Dear colleague,

Your gyrator can move the mixer's RF centre to one side of the LO, and a model with four capacitors shows why. I solve it with all harmonics kept, and then compare it with the usual one-term impedance formula.

\textbf{The model.} An ideal current source $i(t)$ feeds four switches, each of on-resistance $R_{sw}$. Switch $k=0,1,2,3$ is closed during quarter $k$ of every LO period, so exactly one is closed at any time. Behind it sits node $k$, with a capacitor $C$ and a conductance $G>0$ to ground. The gyrator couples the differential voltages $v_0-v_2$ and $v_1-v_3$. With $s_k(t)=1$ when switch $k$ is closed and 0 otherwise, and with $k$ counted modulo 4,
\begin{equation}
C\dot v_k+Gv_k-\frac g2\,(v_{k+1}-v_{k-1})=s_k(t)\,i(t),\qquad g>0 .
\end{equation}
Phasors vary as $e^{j\omega t}$. If the second pair is not driven, the first pair sees the admittance $Y+g^2/Y$, where $Y(\Omega)=G+j\Omega C$. The added term $g^2/Y$ is an inductance $C/g^2$ in series with a resistance $G/g^2$. This is your inductive load.

\textbf{What the switches do.} Write $s_k=\sum_n a_n e^{jn\omega_{LO}t}e^{-jnk\pi/2}$. Integration over one quarter period gives
\begin{equation}
4|a_n|^2=\frac{4\sin^2(n\pi/4)}{\pi^2n^2},\qquad 4|a_0|^2=\frac14,\qquad 4|a_{\pm1}|^2=\frac{2}{\pi^2}.
\end{equation}
A current at $\omega$ reaches the nodes at the frequencies $\omega-p\,\omega_{LO}$, with phases $e^{jpk\pi/2}$ from node to node. For such a sequence $v_{k+1}-v_{k-1}=2j\sin(p\pi/2)\,v_k$, so each node presents the admittance
\begin{equation}
Y_p=G+jC(\omega-p\,\omega_{LO})-jg\sin(p\pi/2).
\end{equation}
The source voltage is $R_{sw}i+\sum_k s_kv_k$. I define $Z_{in}$ as the ratio of its component at $\omega$ to the current at $\omega$, with $\omega$ not a multiple of $2\omega_{LO}$. Collecting that component gives
\begin{equation}
Z_{in}(\omega)=R_{sw}+\sum_{p=-\infty}^{\infty}\frac{4|a_p|^2}{Y_p}.
\end{equation}

\textbf{Closed form.} Set $X=\omega/\omega_{LO}-jG/(\omega_{LO}C)$ and $b=g/(\omega_{LO}C)$. I split the sum by $p$ modulo 4, and use
\begin{equation}
\frac{1}{p^2(x-p)}=\frac1{xp^2}+\frac1{x^2p}+\frac1{x^2(x-p)}
\end{equation}
for $p\neq0$, together with the cotangent series $\sum_m 1/(x-4m-r)=\frac{\pi}{4}\cot\frac{\pi(x-r)}{4}$, summed symmetrically in $m$. The result is
\begin{equation}
Z_{in}=R_{sw}+\frac{E(X)+F(X-b)-F(-X-b)}{j\omega_{LO}C},
\end{equation}
\begin{equation}
E(x)=\frac1{2x}-\frac{\tan(\pi x/4)}{\pi x^2},\qquad
F(x)=\frac1{4x}-\frac{\tan(\pi x/4)}{\pi x^2\,[1-\tan(\pi x/4)]}.
\end{equation}
Here $E$ collects even $p$, and the two $F$ terms collect $p=1$ and $p=3$ modulo 4. Near $x=1$, $F$ has a pole of residue $2/\pi^2$. That pole is the $p=1$ term.

\textbf{The general statement.} With $\Omega=\omega-\omega_{LO}$, keeping this term alone gives
\begin{equation}
Z_{in}(\omega)\simeq R_{sw}+\frac{2}{\pi^2}Z_B(\omega-\omega_{LO}),\qquad
Z_B(\Omega)=\frac{1}{G+j(\Omega C-g)} .
\end{equation}
For four separate loads, $Z_B$ is the ordinary impedance of one load. Here it is the node impedance under quadrature drive. The real part peaks at $\Omega=+g/C$. A separate real load has $Z_B(-\Omega)=Z_B^*(\Omega)$, so its real part is even in $\Omega$ and cannot give a one-sided shift.

The omitted terms can be bounded. Since $s_k^2=s_k$ has mean $1/4$, Parseval's theorem gives $\sum_p4|a_p|^2=1$. For $p\ne1$, $|Y_p|\ge C(\omega_{LO}-|\Omega|-g/C)$ when the bracket is positive. Hence
\begin{equation}
|\Delta Z|\le\frac{1-2/\pi^2}{C(\omega_{LO}-|\Omega|-g/C)} ,
\end{equation}
which vanishes as $\omega_{LO}\to\infty$ with $\Omega$, $C$ and $g$ fixed.

\textbf{Numbers.} Take an LO at 1 GHz and the assumed values $R_{sw}=$ 10 $\Omega$, $1/G=$ 5000 $\Omega$, $1/g=$ 1000 $\Omega$ and $C=$ 20 pF. The centre moves up by $g/(2\pi C)=$ 7.96 MHz. Impedances below are in ohms.

\begin{center}
\begin{tabular}{lccc}
$\Omega$ & all harmonics (Re, Im) & one term (Re, Im) & $|\Delta Z|$\\
\hline
$-g/C$ & 20.0, 98.1 & 20.0, 100.3 & 2.22\\
$0$ & 49.0, 192.7 & 49.0, 194.8 & 2.20\\
$+g/C$ & 1023.2, -2.2 & 1023.2, 0 & 2.17
\end{tabular}
\end{center}

For all three rows the bound is at most 6.45 $\Omega$, and each difference lies below it. At the LO itself the reactance is positive: under quadrature drive the gyrator gives each node the susceptance $-g$, and at $\Omega=0$ the capacitor has none to offset it. At $+g/C$ the gyrator cancels the capacitor's susceptance, and the one-term formula leaves $R_{sw}+2/(\pi^2G)$.

With the gyrator the peak of $\mathrm{Re}\,Z_{in}$ stands above the LO, at $\Omega=+g/C$, whereas four separate loads ($g=0$) put it at the LO itself. Both curves keep all harmonics, with the LO at 1 GHz, $R_{sw}=$ 10 $\Omega$, $1/G=$ 5000 $\Omega$ and $C=$ 20 pF; the gyrator has $1/g=$ 1000 $\Omega$. The peak moves to one side with almost no change in height or width.

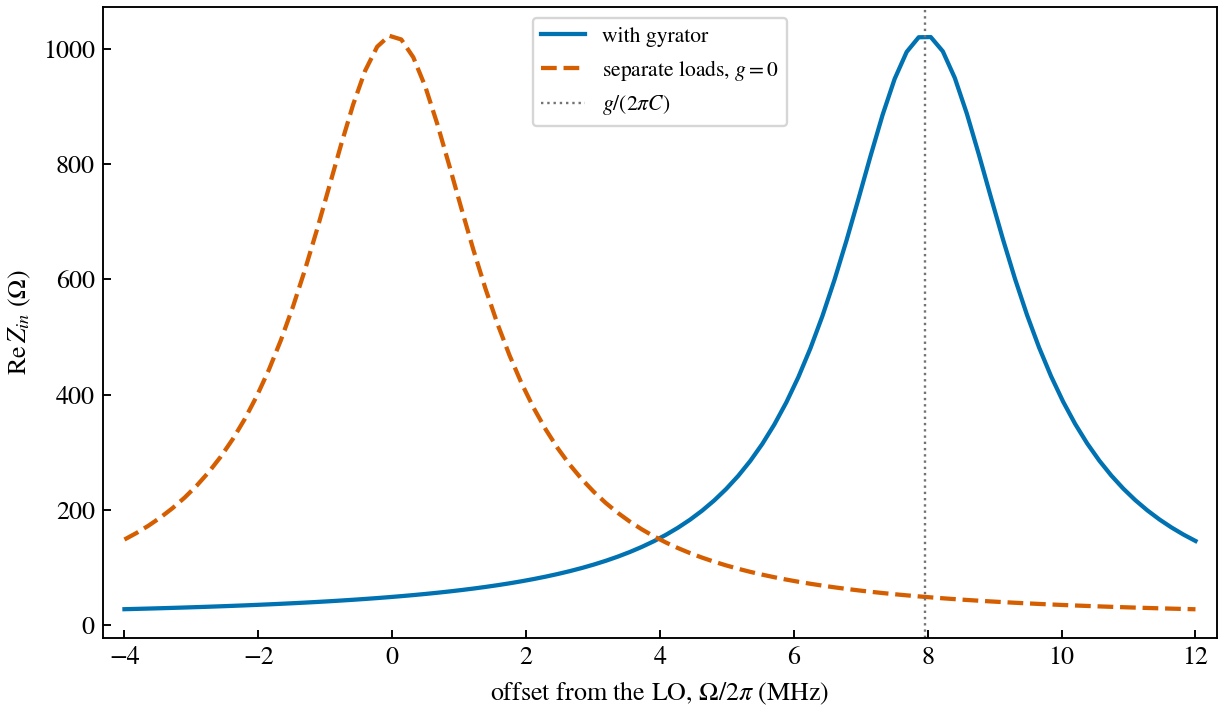

